Spin temperature, entropy and negative temperature: ¹⁹F in LiF after a fast field reversal

PROBLEM

A LiF crystal of volume V = 1 cm³ is in equilibrium at T = 300 K in a field B_z = +B₀, with B₀ = 0.64 T. The field is switched to B_z = −B₀ in a time τ = 500 ns and then held constant.

Data. Rock-salt structure, with four F and four Li atoms per cubic cell. Lattice constant a = 4.028 Å (compiled value, from "Compression behavior of lithium fluoride", NSF PAR). Debye temperature Θ = 732 K (compiled value, Råsander 2015). Constants: ħ = 1.055 × 10⁻³⁴ J s, k = 1.381 × 10⁻²³ J/K.

Model.

1. Each of the N fluorine sites carries a ¹⁹F nucleus, treated as a spin 1/2 with an assumed gyromagnetic ratio γ/2π = 40 MHz/T, γ > 0. The spins are independent and their energy is the Zeeman energy. The lithium spins are left out.

2. During the switch the spins are isolated from the lattice, and each feels a transverse stray field of assumed magnitude b = 0.1 mT. Before and after the switch the field lies along z.

3. In constant field the lattice flips single spins at constant rates that obey detailed balance at T. The assumed spin-lattice relaxation time is T₁ = 100 s.

4. The lattice is a Debye solid of 2N atoms with 6N modes.

Since γ, b and T₁ are assumed, the numerical results are those of this model.

Tasks.

(a) Derive the entropy S and the spin temperature T_s as functions of the polarisation.

(b) Find the polarisation, energy and entropy before the switch.

(c) Show that the switch is sudden. Find T_s just after it, and the work done on the spins.

(d) Find the direction of heat flow between the reversed spins and a body at positive temperature. Apply the result to contact with a second, identical spin system at T′ = 600 K in the same field, with both isolated from the lattice.

(e) Let the reversed spins relax to the lattice instead. Find T_s(t) and the time at which it changes sign.

(f) Find the entropy produced in this relaxation and the temperature rise of the lattice.

SOLUTION

Conventions

One spin has the Hamiltonian H = −ħγB_z I_z, where I_z has the eigenvalues m = ±1/2. The Larmor frequency ω₀ = γ|B_z| is positive for either field direction. The levels lie at −ħω₀/2 (lower, probability w₁) and +ħω₀/2 (upper, probability w₂). The lower level is m = +1/2 for B_z > 0 and m = −1/2 for B_z < 0.

Two polarisations are kept apart. P_z = 2⟨I_z⟩ refers to the fixed z axis. The polarisation p refers to the field direction:

p = w₁ − w₂ = P_z sign(B_z).

In constant field the density matrix of a spin is taken as diagonal in m, so p fixes the state.

(a) Entropy and spin temperature

From w₁ + w₂ = 1,

w₁ = (1 + p)/2,  w₂ = (1 − p)/2.

The energy of N spins is

E = N(ħω₀/2)(w₂ − w₁) = −Nħω₀p/2.  (1)

Entropies of independent spins add, so the Gibbs entropy is S = −Nk(w₁ ln w₁ + w₂ ln w₂). Insert w₁ and w₂ and collect the terms in ln 2:

S/Nk = ln 2 − (1/2)[(1 + p) ln(1 + p) + (1 − p) ln(1 − p)].  (2)

S is even in p. It equals Nk ln 2 at p = 0 and tends to zero for p → ±1. Its derivative is

dS/dp = −(Nk/2) ln[(1 + p)/(1 − p)] = −Nk artanh p.  (3)

Define the spin temperature by 1/T_s = ∂S/∂E at fixed N and ω₀. Equation (1) gives dp/dE = −2/(Nħω₀), so

1/T_s = (2k/ħω₀) artanh p,  p = tanh(ħω₀/2kT_s).  (4)

The population ratio then has the Boltzmann form for either sign of T_s:

w₂/w₁ = (1 − p)/(1 + p) = exp(−ħω₀/kT_s).

A second derivative gives

∂²S/∂E² = −4k/[N(ħω₀)²(1 − p²)] < 0.  (5)

So S(E) is concave, with its maximum at E = 0, and 1/T_s falls steadily as E rises:

• E → −Nħω₀/2: all spins in the lower level, S → 0, T_s → 0 from above.
• E < 0: p > 0, S rises with E, T_s > 0.
• E = 0: equal populations, S = Nk ln 2, 1/T_s = 0.
• E > 0: p < 0, populations inverted, S falls with E, T_s < 0.
• E → +Nħω₀/2: all spins in the upper level, S → 0, T_s → 0 from below.

For small p, integrate (3) with artanh p = p + p³/3 + …. The entropy deficit below the maximum is

D(p) = Nk ln 2 − S = Nk(p²/2 + p⁴/12 + …).  (6)

(b) State before the switch

Number of spins:

N = 4V/a³ = 4 × (1 cm³)/(6.54 × 10⁻²³ cm³) = 6.12 × 10²²,

Nk = 0.845 J/K.

Larmor frequency and level spacing:

ω₀/2π = (40 MHz/T)(0.64 T) = 25.6 MHz,

ħω₀ = (1.055 × 10⁻³⁴ J s)(1.608 × 10⁸ s⁻¹) = 1.696 × 10⁻²⁶ J.

In equilibrium T_s = T. Define

x = ħω₀/2kT = (1.696 × 10⁻²⁶ J)/(2 × 4.142 × 10⁻²¹ J) = 2.05 × 10⁻⁶.

By (4) the equilibrium polarisation is

p₀ = tanh x = 2.05 × 10⁻⁶.

The lower level holds an excess of Np₀ = 1.25 × 10¹⁷ spins. Their total magnetic moment is

μ_z = Nħγp₀/2 = 1.66 × 10⁻⁹ J/T.

By (1) the energy is

E₀ = −μ_z B₀ = −(1.66 × 10⁻⁹ J/T)(0.64 T) = −1.06 × 10⁻⁹ J.

The entropy lies below Nk ln 2 = 0.586 J/K by

D₀ = Nkp₀²/2 = (0.845 J/K)(2.05 × 10⁻⁶)²/2 = 1.77 × 10⁻¹² J/K.

The second term of (6) is smaller than the first by the factor p₀²/6 = 7.0 × 10⁻¹³, so deficits are computed from the first term below.

(c) The reversal

The polarisation vector P = 2⟨I⟩ of an isolated spin obeys

dP/dt = γ P × B.

Its length stays p₀. Let θ be its angle to the +z axis, with θ = 0 at the start. The z component of the equation is

dP_z/dt = γ(P_x B_y − P_y B_x).

The transverse part of P has length p₀ sin θ and that of B has length b. Hence |dP_z/dt| ≤ γb p₀ sin θ. With P_z = p₀ cos θ this becomes |dθ/dt| ≤ γb. At the end of the switch θ ≤ γbτ, and

1 − P_z/p₀ = 1 − cos θ ≤ (γbτ)²/2.  (7)

B_z(t) has dropped out, so the bound holds for any time course of the switch. A sufficient condition for a sudden reversal is γbτ ≪ 1. Here

γbτ = (2.51 × 10⁸ s⁻¹ T⁻¹)(1.00 × 10⁻⁴ T)(5.00 × 10⁻⁷ s) = 0.0126.

The fractional loss of P_z is at most 7.9 × 10⁻⁵. It is dropped from here on, and P_z = p₀ after the switch.

The populations of m = +1/2 and m = −1/2 are thus unchanged, but the two levels have exchanged places. The more populated state m = +1/2 is now the upper one. With ω₀ the same as before, equations (1), (2) and (4) give

p: p₀ → −p₀,
E: E₀ → −E₀,
S: unchanged,
T_s: T → −T.

The last line follows because artanh is odd, so it holds for any size of p₀. Just after the switch

T_s = ħω₀/[2k artanh(−p₀)] = −300 K.

No heat is exchanged during the switch. At fixed μ_z the energy changes by dE = −μ_z dB_z, so the work done on the spins is

W = 2μ_z B₀ = Nħω₀p₀ = 2 × (1.66 × 10⁻⁹ J/T)(0.64 T) = 2.13 × 10⁻⁹ J.  (8)

(d) Direction of heat flow

Let the spins and a body at temperature T′ form an isolated pair in constant field. When heat δQ passes from the spins to the body, the total entropy changes by

dS_tot = (1/T′ − 1/T_s) δQ.  (9)

By the second law a spontaneous exchange has dS_tot > 0, so δQ has the sign of the bracket. Heat flows from the smaller value of 1/T to the larger.

For T_s < 0 < T′ the bracket equals 1/T′ + 1/|T_s|, which is positive. A system at negative temperature therefore gives heat to a body at any positive temperature, however high. Hotness increases with −1/T. From cold to hot the order is

+0, +300 K, +600 K, ±∞, −600 K, −300 K, −0.

Now take the second spin system. By (4) it starts with

p′ = tanh(ħω₀/2kT′) = 1.02 × 10⁻⁶.

Both systems have the same N and ω₀, so by (1) conservation of energy fixes the sum of their polarisations at p′ − p₀. By (9) and (5) the total entropy is greatest when the two values of 1/T_s agree. The final polarisations are then equal:

p_f = (p′ − p₀)/2 = −5.12 × 10⁻⁷.

The common final temperature is

T_f = ħω₀/(2k artanh p_f) = −1200 K.

To first order in the polarisations this reads 1/T_f = (1/T′ − 1/T)/2: the inverse temperatures are averaged. The heat given up by the reversed spins is

Q′ = (Nħω₀/2)(p_f + p₀) = Nħω₀(p₀ + p′)/4 = 7.97 × 10⁻¹⁰ J.

It is positive, as (9) requires. The second system takes up enough energy to pass through E = 0, and it too ends at a negative temperature. By (6) the entropy gain of the pair is

D(−p₀) + D(p′) − 2D(p_f) = Nk(p₀ + p′)²/4 = 1.99 × 10⁻¹² J/K.

(e) Relaxation to the lattice

For a harmonic lattice mode of frequency ω, the partition sum of exp(−nħω/kT) over n = 0, 1, 2, … diverges if T < 0. The lattice thus has no equilibrium state of negative temperature, and by (9) it takes heat from the reversed spins.

Let W↑ be the flip rate from the lower to the upper level and W↓ the reverse rate. Detailed balance at the lattice temperature requires

W↑/W↓ = exp(−ħω₀/kT) = exp(−2x).

The rate equation is dw₁/dt = −dw₂/dt = W↓w₂ − W↑w₁. Therefore

dp/dt = 2(W↓w₂ − W↑w₁) = (W↓ − W↑) − (W↓ + W↑)p.

Identify 1/T₁ = W↓ + W↑. Since (W↓ − W↑)/(W↓ + W↑) = tanh x = p₀,

dp/dt = (p₀ − p)/T₁.  (10)

Count t from the end of the switch, so that p(0) = −p₀. The solution is

p(t) = p₀[1 − 2 exp(−t/T₁)].  (11)

Insert this in (4):

T_s(t) = ħω₀/[2k artanh p(t)] ≈ T/[1 − 2 exp(−t/T₁)],  (12)

where the second form is the leading order in p₀. The polarisation, the energy and 1/T_s all vanish at

t₀ = T₁ ln 2 = (100 s) ln 2 = 69.3 s.

The field is constant, so the energy lost by the spins is heat. From (1) and (11), the heat delivered to the lattice up to time t is

Q(t) = (Nħω₀/2)[p(t) + p₀] = W[1 − exp(−t/T₁)].  (13)

Values from (11), (12) and (13):

t = 0:  p/p₀ = −1,  T_s = −300.0 K,  Q = 0
t = 25 s:  p/p₀ = -0.558,  T_s = −538.0 K,  Q = 4.70 × 10⁻¹⁰ J
t = 50 s:  p/p₀ = -0.213,  T_s = −1408 K,  Q = 8.36 × 10⁻¹⁰ J
t = 100 s:  p/p₀ = 0.264,  T_s = 1135 K,  Q = 1.34 × 10⁻⁹ J
t = 200 s:  p/p₀ = 0.729,  T_s = 411.3 K,  Q = 1.84 × 10⁻⁹ J
t = 500 s:  p/p₀ = 0.987,  T_s = 304.1 K,  Q = 2.11 × 10⁻⁹ J

T_s runs from −T to −∞, reappears at +∞ at t₀, and falls to +T. It does not pass through zero, and 1/T_s rises continuously: the spins cool throughout. Half of the heat has left by t₀. The total heat is Q(∞) = W = 2.13 × 10⁻⁹ J, so the work of the reversal ends up in the lattice.

(f) Entropy balance and lattice warming

When p changes by dp, the lattice receives the heat −dE = (Nħω₀/2) dp and gains the entropy −dE/T = Nkx dp. The spin entropy changes according to (3). Add the two and use (10) with x = artanh p₀:

dS_tot/dt = (Nk/T₁)(artanh p₀ − artanh p)(p₀ − p) ≥ 0.  (14)

The inequality holds because artanh is increasing, so the two brackets have the same sign.

Over the whole relaxation p goes from −p₀ to +p₀, and the spin entropy returns to its starting value. The entropy produced equals the gain of the lattice:

ΔS_tot = W/T = 2Nkxp₀ = (2.13 × 10⁻⁹ J)/(300 K) = 7.09 × 10⁻¹² J/K.  (15)

To leading order in p₀ this is 2Nkp₀² = 4D₀. It divides between the two stages as follows.

• Before t₀ (T_s < 0): the lattice gains 2D₀ and the spins gain D₀ while losing energy. The sum is 3D₀ = 5.31 × 10⁻¹² J/K.
• After t₀ (T_s > 0): the lattice gains 2D₀ and the spins lose D₀. The sum is D₀ = 1.77 × 10⁻¹² J/K.

The entropy change of the spins, D₀[1 − (p/p₀)²], is compared in the figure with the gain of the lattice, Q(t)/T, and with their sum, for T = 300 K and T₁ = 100 s. The spin entropy rises while T_s < 0, peaks at t₀ = 69.3 s and then returns to its starting value, whereas the lattice gains entropy throughout. The sum never falls, as (14) requires: it reaches 3D₀ at t₀ and tends to 4D₀.

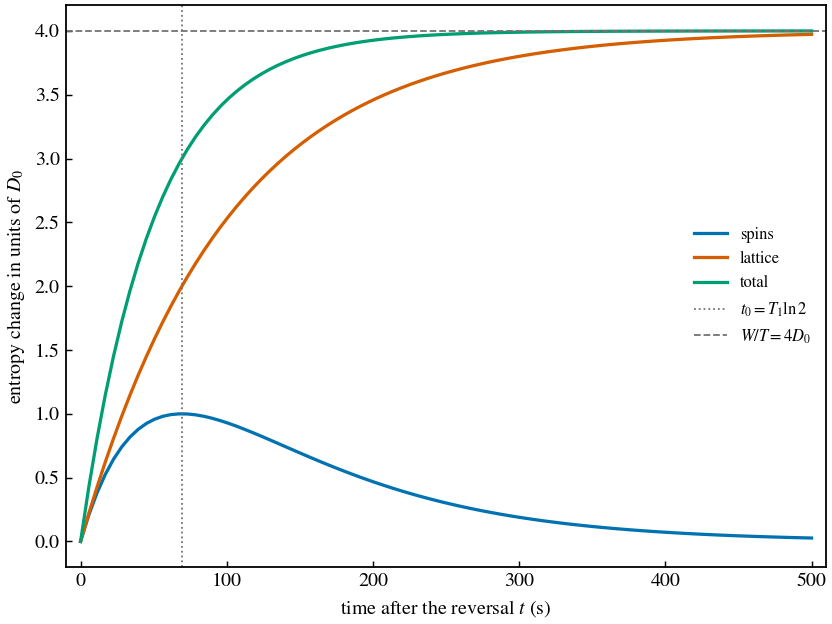

The Debye heat capacity of 2N atoms is

C_L = 18Nk (T/Θ)³ J,

where J is the integral of u⁴/[4 sinh²(u/2)] over u from 0 to Θ/T. With Θ/T = 2.44, numerical integration gives J = 3.66, and

C_L = 18 × (0.845 J/K) × 3.66/(2.44)³ = 3.83 J/K.

With no heat lost to the surroundings, the lattice warms by

ΔT = W/C_L = (2.13 × 10⁻⁹ J)/(3.83 J/K) = 5.55 × 10⁻¹⁰ K.

The relative change is ΔT/T = 1.8 × 10⁻¹², which justifies the constant lattice temperature used in (10) to (15).